\section{Two dies, one voltage, shared heat}

Two 4H-SiC MOSFET dies sit on one direct-bonded-copper (DBC) substrate. They are connected in parallel and fully on, and each is modelled as a resistor whose value depends on its own temperature. At equal temperature their resistances differ by a small amount. The task is to find how the total current divides once self-heating and mutual heating have acted.

Die 1 is the one with the lower resistance. With die temperatures $T_1$ and $T_2$, the electrical resistances are
\begin{equation}
r_1=(1-\delta)\,r(T_1),\qquad r_2=(1+\delta)\,r(T_2),\qquad 0<\delta<1 .
\label{eq:r}
\end{equation}
The function $r(T)$ is common to both dies, and its logarithmic slope is the temperature coefficient
\begin{equation}
\alpha=\frac{d\ln r}{dT}.
\label{eq:alpha}
\end{equation}
The total current $I$ is written as
\begin{equation}
I_1=\frac{I}{2}(1+x),\qquad I_2=\frac{I}{2}(1-x),\qquad x=\frac{I_1-I_2}{I_1+I_2},
\label{eq:x}
\end{equation}
so $x$ is the fractional current imbalance. If both dies had the same temperature, the current divider would give $x=(r_2-r_1)/(r_1+r_2)=\delta$.

The thermal layout is symmetric. In the steady state, with base temperature $T_a$ and die powers $P_1$ and $P_2$,
\begin{equation}
\begin{aligned}
T_1-T_a&=R_{11}P_1+R_{12}P_2,\\
T_2-T_a&=R_{12}P_1+R_{11}P_2,
\end{aligned}
\qquad R_{11}>R_{12}\ge 0 .
\label{eq:thermal}
\end{equation}
Capital $R$ with two indices denotes a thermal resistance, and lower-case $r$ an electrical one. The symbol $P$ denotes the mean power \emph{per die}, $P=(P_1+P_2)/2$, and not the power of the pair.

The result to be derived is, to first order in $\delta$,
\begin{equation}
x=\frac{\delta}{1+g},\qquad g=\alpha P\,(R_{11}-R_{12}).
\label{eq:result}
\end{equation}
A positive $\alpha$ reduces the imbalance without removing it. A negative $\alpha$ enlarges it as long as $g>-1$, and at constant total current the balanced state loses its stability at $g=-1$. This loss is called current hogging.

\section{First derivation: the steady current divider}

This route takes the steady state and keeps $\delta$ finite. It assumes that $\alpha$ is constant over the temperatures involved, so that
\begin{equation}
r(T)=r_0\,e^{\alpha (T-T_a)} .
\label{eq:exp}
\end{equation}

\textbf{Step 1: equal voltages.} The dies share the voltage $V$, hence $I_1r_1=I_2r_2$. Inserting \eqref{eq:r}, \eqref{eq:x} and \eqref{eq:exp} gives
\begin{equation}
\frac{1+x}{1-x}=\frac{1+\delta}{1-\delta}\;e^{-\alpha(T_1-T_2)} .
\label{eq:ratio}
\end{equation}

\textbf{Step 2: power difference.} Each die dissipates $P_i=VI_i$. The mean power is therefore $P=VI/2$, and
\begin{equation}
P_1-P_2=V(I_1-I_2)=VIx=2Px .
\label{eq:dP}
\end{equation}
At a common voltage the die with the lower resistance is the one that dissipates more.

\textbf{Step 3: temperature difference.} Subtracting the two lines of \eqref{eq:thermal} gives
\begin{equation}
T_1-T_2=(R_{11}-R_{12})(P_1-P_2)=2P(R_{11}-R_{12})\,x .
\label{eq:dT}
\end{equation}
Heat that reaches both dies equally cancels in this difference, which is why $R_{12}$ enters with a minus sign.

\textbf{Step 4: close the loop.} Take half the logarithm of \eqref{eq:ratio} and use $\frac12\ln\frac{1+x}{1-x}=\operatorname{artanh}x$. With \eqref{eq:dT} this becomes
\begin{equation}
\operatorname{artanh}x+g\,x=\operatorname{artanh}\delta .
\label{eq:finite}
\end{equation}
This equation holds for any $\delta$ between 0 and 1, with $P$ in $g$ taken as the mean die power of the state considered.

\textbf{Step 5: small mismatch.} The left side of \eqref{eq:finite} has the slope
\begin{equation}
\frac{d}{dx}\left(\operatorname{artanh}x+gx\right)=\frac{1}{1-x^2}+g\;\ge\;1+g .
\label{eq:slope}
\end{equation}
For $g>-1$ the left side thus rises steadily from $-\infty$ to $+\infty$ as $x$ runs from $-1$ to $1$, and there is one solution at given $P$. For small $\delta$ this solution is small, and expansion to third order gives
\begin{equation}
x=\frac{\delta}{1+g}+\frac{\delta^3}{3(1+g)}\left[1-\frac{1}{(1+g)^3}\right]+\dots
\label{eq:cubic}
\end{equation}
The first term is \eqref{eq:result}.

If the drive fixes $I$ rather than $P$, the mean power can depend on $\delta$. Swapping the labels of the dies turns $\delta$ into $-\delta$ and leaves $P$ unchanged. Along a smooth branch of solutions through the matched state, $P$ therefore differs from its matched value by terms of order $\delta^2$. The first-order result may use the matched power.

\textbf{What the signs mean.} Let $g>0$. At $x=0$ the left side of \eqref{eq:finite} is zero, which is below $\operatorname{artanh}\delta$. At $x=\delta$ it exceeds $\operatorname{artanh}\delta$ by $g\delta$. The solution lies between, so $0<x<\delta$: equalisation is partial at every finite $g$. The reason is visible in \eqref{eq:dT}. The correcting temperature difference is proportional to the remaining imbalance and would vanish with it.

Now let $g<-1$ and let the dies be identical, $\delta=0$. The left side of \eqref{eq:finite} starts from zero with negative slope $1+g$, yet it tends to $+\infty$ as $x\to1$. It must cross zero at some $x>0$, and by symmetry at $-x$ as well. Two identical dies then have unequal steady states besides the equal one. This route shows that the new states exist; it does not say whether the equal split survives a disturbance.

\section{Second derivation: heat balance in time}

This route follows the temperatures in time and linearises about the matched operating point. It needs the local slope $\alpha$ of a differentiable $r(T)$, not the exponential law. The total current $I$ is held constant.

\textbf{Step 1: powers at fixed total current.} The current divider gives $I_1=Ir_2/(r_1+r_2)$, so
\begin{equation}
P_1=I^2\frac{r_1r_2^2}{(r_1+r_2)^2},\qquad
P_2=I^2\frac{r_2r_1^2}{(r_1+r_2)^2}.
\label{eq:powers}
\end{equation}
Let $r_i=r(1+\rho_i)$ with small $\rho_i$, where $r$ is the matched resistance at the operating temperature. The relative change of $P_1$ is $\rho_1+2\rho_2-(\rho_1+\rho_2)=\rho_2$. Hence, to first order,
\begin{equation}
P_1=P(1+\rho_2),\qquad P_2=P(1+\rho_1),\qquad P=\frac{I^2r}{4}.
\label{eq:cross}
\end{equation}
The power of each die follows the resistance of its neighbour: its own resistance enters directly and through the square of its current, and the two effects cancel.

\textbf{Step 2: heat balance.} Let each die have heat capacity $C$, and let $\tau_1,\tau_2$ be the small departures from the matched operating temperature. Then $\rho_1=-\delta+\alpha\tau_1$ and $\rho_2=\delta+\alpha\tau_2$. The heat leaving the dies is given by the inverse of the thermal resistance matrix, so
\begin{equation}
C\frac{d}{dt}\begin{pmatrix}\tau_1\\ \tau_2\end{pmatrix}
=P\begin{pmatrix}\delta+\alpha\tau_2\\ -\delta+\alpha\tau_1\end{pmatrix}
-\begin{pmatrix}R_{11}&R_{12}\\ R_{12}&R_{11}\end{pmatrix}^{-1}
\begin{pmatrix}\tau_1\\ \tau_2\end{pmatrix}.
\label{eq:heat}
\end{equation}

\textbf{Step 3: separate the modes.} The thermal matrix has eigenvectors $(1,-1)$ and $(1,1)$ with eigenvalues $R_{11}-R_{12}$ and $R_{11}+R_{12}$. For the difference $D=\tau_1-\tau_2$ and the sum $S=\tau_1+\tau_2$,
\begin{equation}
C\frac{dD}{dt}=2P\delta-\frac{1+g}{R_{11}-R_{12}}\,D,
\label{eq:D}
\end{equation}
\begin{equation}
C\frac{dS}{dt}=-\frac{1-\alpha P(R_{11}+R_{12})}{R_{11}+R_{12}}\,S .
\label{eq:S}
\end{equation}
The mismatch drives the difference mode and leaves the sum mode undriven.

\textbf{Step 4: steady imbalance.} For $g>-1$ the difference settles at
\begin{equation}
D_\infty=\frac{2P(R_{11}-R_{12})\,\delta}{1+g}.
\label{eq:Dinf}
\end{equation}
To first order the current divider gives $x=(\rho_2-\rho_1)/2=\delta-\alpha D/2$. Therefore
\begin{equation}
x=\delta-\frac{g\,\delta}{1+g}=\frac{\delta}{1+g},
\label{eq:second}
\end{equation}
which is again \eqref{eq:result}.

\textbf{Step 5: approach and loss of balance.} If the dies start at equal temperature, $D(0)=0$, the solution of \eqref{eq:D} gives
\begin{equation}
x(t)=\frac{\delta}{1+g}\left(1+g\,e^{-t/t_d}\right),\qquad
t_d=\frac{C(R_{11}-R_{12})}{1+g}.
\label{eq:time}
\end{equation}
The imbalance begins at $\delta$ and moves to $\delta/(1+g)$. As $g$ falls towards $-1$, the final imbalance and the settling time both grow without bound in this linear model. At $g=-1$ the restoring term in \eqref{eq:D} is zero. Below it, any small temperature difference between identical dies grows exponentially. This supplies the stability statement that the first route left open.

\section{How far can a positive coefficient help?}

Equation \eqref{eq:result} suggests that a large positive $g$ could make the imbalance as small as desired. At constant total current, the sum mode forbids this. By \eqref{eq:S}, the sum mode is stable if
\begin{equation}
\alpha P(R_{11}+R_{12})<1 .
\label{eq:common}
\end{equation}
For $\alpha>0$ this limits $g$ to less than $(R_{11}-R_{12})/(R_{11}+R_{12})$, and so
\begin{equation}
\frac{x}{\delta}>\frac{R_{11}+R_{12}}{2R_{11}}\ge\frac12 .
\label{eq:bound}
\end{equation}
Within the linear model, a stable pair at constant current keeps more than half of its isothermal imbalance. The positive coefficient that equalises the dies also raises their joint dissipation.

At constant voltage the powers are $P_i=V^2/r_i$, so $P_1-P_2=P(\rho_2-\rho_1)$ as before, and \eqref{eq:D} is unchanged. In \eqref{eq:S} the sign of $\alpha$ reverses. The bound \eqref{eq:bound} then no longer follows. With a negative $\alpha$, the sum mode becomes unstable at $\alpha P(R_{11}+R_{12})=-1$, which for $R_{12}>0$ is reached before $g=-1$ as $P$ rises.

\section{Worked example}

\textbf{Positive coefficient.} A model pair carries a total of 150 A at a base temperature of 350 K, with $\delta=0.1$. The assumed parameters are $r_0=0.02\,\Omega$ per die at the base temperature, $\alpha=0.004\,\mathrm{K^{-1}}$, $R_{11}=0.5\,\mathrm{K/W}$, $R_{12}=0.1\,\mathrm{K/W}$ and $C=0.1\,\mathrm{J/K}$. The exponential law \eqref{eq:exp} is used throughout.

The matched power comes first. With $u=\alpha P(R_{11}+R_{12})$, the relation $P=I^2r/4$ becomes
\begin{equation}
u\,e^{-u}=u_0,\qquad u_0=\frac{\alpha(R_{11}+R_{12})I^2r_0}{4}.
\label{eq:u}
\end{equation}
The left side has its maximum $1/e$ at $u=1$. The root with $u<1$ satisfies \eqref{eq:common}. Here $u_0=0.270$ and $u=0.405$, so each matched die dissipates 169 W and runs at 451 K.

The feedback parameter is $g=0.270$. Equation \eqref{eq:result} gives $x=0.0788$, and \eqref{eq:finite} at the same mean power gives $x=0.0789$. From the linear value, die 1 carries 80.9 A and die 2 carries 69.1 A. Die 1 is hotter by 10.6 K, and the imbalance settles with the time constant $t_d=31.5$ ms.

A steady matched state requires $u_0\le1/e$, which limits the total current to
\begin{equation}
I_{\max}=\frac{2}{\sqrt{e\,\alpha\,r_0\,(R_{11}+R_{12})}},
\label{eq:imax}
\end{equation}
or 175 A for this model. As the current approaches this limit, the ratio $x/\delta$ from \eqref{eq:result} tends to 0.600, the bound in \eqref{eq:bound}.

\textbf{Negative coefficient.} A second model pair has the same thermal resistances and mismatch, but an assumed $\alpha=-0.01\,\mathrm{K^{-1}}$. Its total current is set so that the mean power is 200 W per die. Then $g=-0.800$. The linear formula gives $x=0.500$, while \eqref{eq:finite} gives 0.391. The mismatch is amplified in both cases. At $x=0.500$ the left side of \eqref{eq:finite}, which rises with $x$ for $g>-1$, already exceeds $\operatorname{artanh}\delta$, so the finite solution is smaller.

The feedback parameter $g$ is varied in the plot at fixed $\delta=0.1$, with the imbalance $x$ taken from \eqref{eq:result} and from \eqref{eq:finite} at the same $g$. The two curves nearly coincide for positive $g$ and cross the isothermal value $x=\delta$ at $g=0$. Towards $g=-1$ they separate, and the linear formula increasingly overestimates the imbalance.

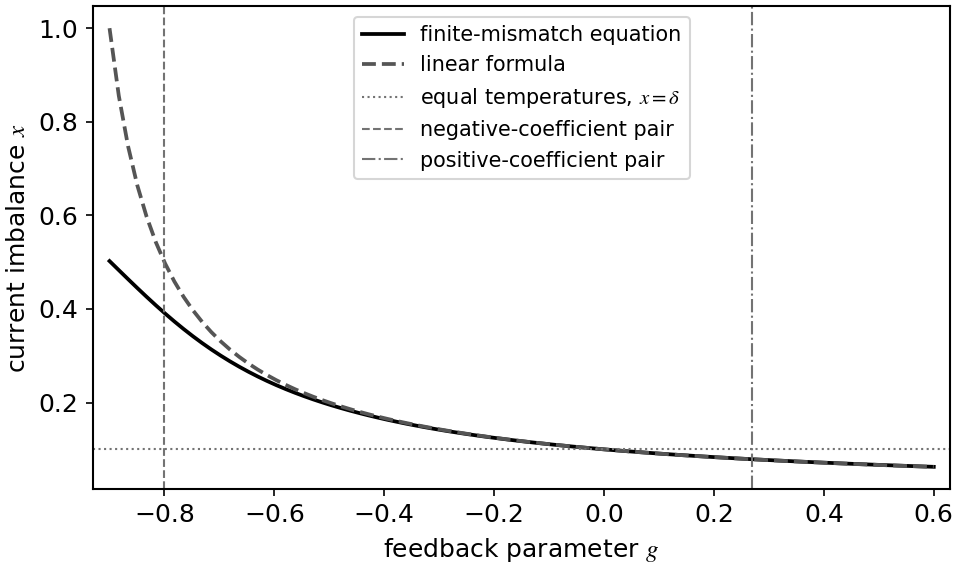

The hogging threshold lies at
\begin{equation}
P_c=\frac{1}{|\alpha|(R_{11}-R_{12})},
\label{eq:pc}
\end{equation}
which is 250 W per die. There the linear formula diverges, whereas \eqref{eq:finite} gives $x=0.612$. A mismatched pair thus reaches a large but finite imbalance at the threshold.

\textbf{Closer placement.} Suppose the dies are moved together so that $R_{12}$ rises to an assumed 0.2 K/W while $R_{11}$ stays the same. For the positive-coefficient pair at unchanged current, \eqref{eq:u} gives a higher power of 193 W per die. The smaller difference $R_{11}-R_{12}$ outweighs this rise: $g$ falls to 0.232 and $x$ increases to 0.0812. For the negative-coefficient pair, the threshold rises to 333 W. Closer coupling weakens the feedback in both examples, which costs equalisation in the first and gains stability in the second.

\section{What each route assumes}

\textbf{Both routes} assume ohmic dies at a common voltage, one temperature per die, the same function $r(T)$ apart from the factors $1\mp\delta$, and a symmetric linear thermal network with $R_{11}>R_{12}\ge0$. Series resistance in the individual branches is set to zero.

\textbf{The current-divider route} assumes in addition a steady state and a constant $\alpha$. It does not need a small mismatch, a heat capacity or a specified drive, provided $P$ is the mean die power of the actual state. It yields the finite-mismatch equation \eqref{eq:finite} and the existence of unequal states for $g<-1$, but no stability.

\textbf{The heat-balance route} assumes in addition small $\delta$, small temperature departures, equal lumped heat capacities and a specified drive, here constant total current. It does not need the exponential law, since the local slope $\alpha$ at the operating point suffices. It yields the settling time, the instability below $g=-1$ and the separate limit set by the sum mode, but no finite-amplitude hogged state.

The routes meet in \eqref{eq:result} for a small mismatch, a steady state and $g>-1$, with the sum mode stable and with $\alpha$ and $P$ taken at the matched operating point.